The black edge in (a) starts near 1 on the left, dips to a notch, then levels off on the right without climbing back. Why is motion cheaper to promote at high density?

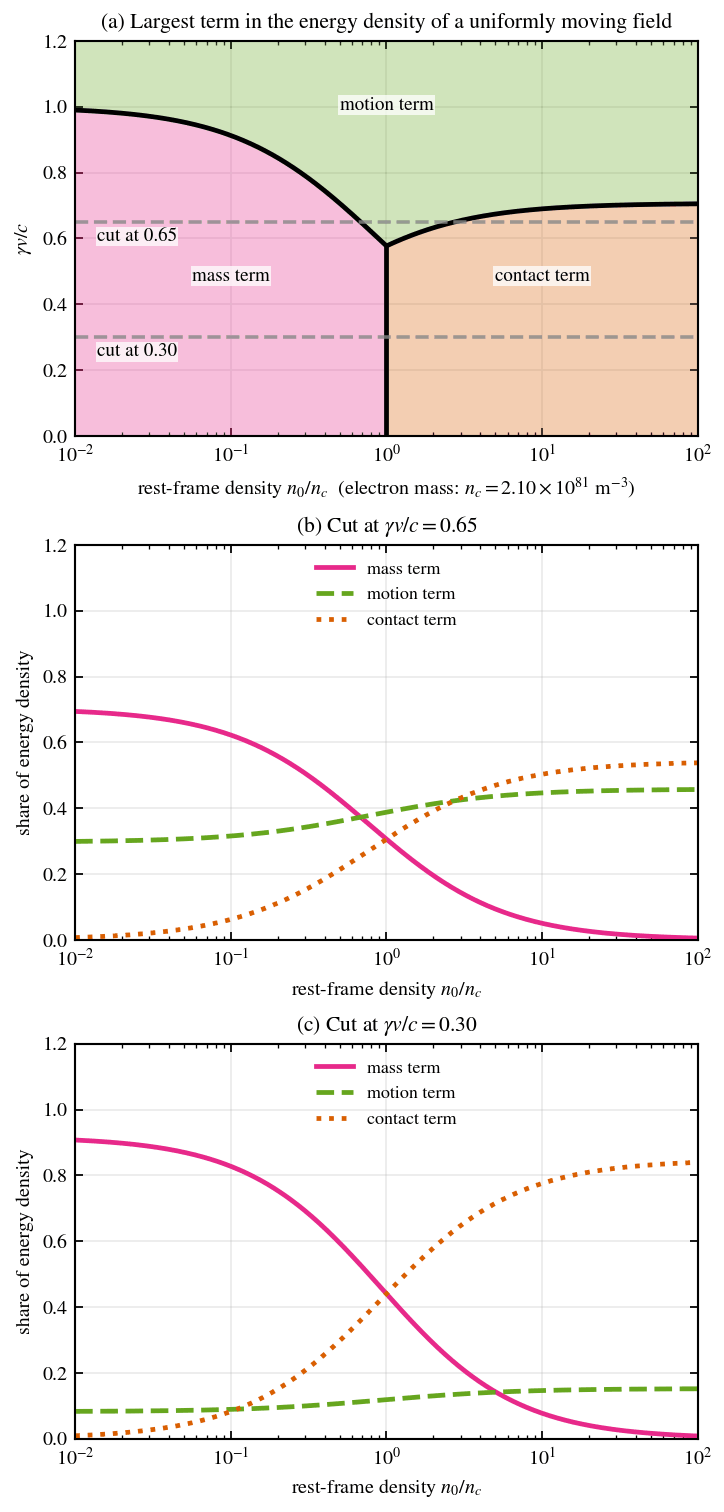

Model: classical commuting Dirac field, polarized in its rest frame, with the contact term left by eliminating Einstein–Cartan torsion. Not a prediction for electrons at $n_c$.

Suspect pressure. Contact energy grows as $n_0^2$, so its pressure equals its energy density. A boost adds $u^2(\varepsilon+p)$, with $u=\gamma v/c$, $\varepsilon$ the rest-frame energy density and $p$ the pressure. In units of the mass term, with $x=n_0/n_c$:

- mass: $1$
- contact: $x$
- motion: $u^2(1+2x)$

For $x\gg1$, motion ties with contact at $u^2=1/2$. Squaring the height of the right-hand plateau agrees.

Now drop $p$: motion becomes $u^2(1+x)$, and the notch moves up to $u=1/\sqrt2\approx0.71$. The 0.65 cut would then miss the green region altogether. In (b), though, the dashed curve does come out on top between two crossings. With pressure, the upper one should sit at

$$x=\frac{0.4225}{1-0.845}\approx2.7,$$

and it does.

So mass leads when dilute and slow, contact when dense and slow, motion when fast. In the window in (b), motion leads without ever reaching half the total.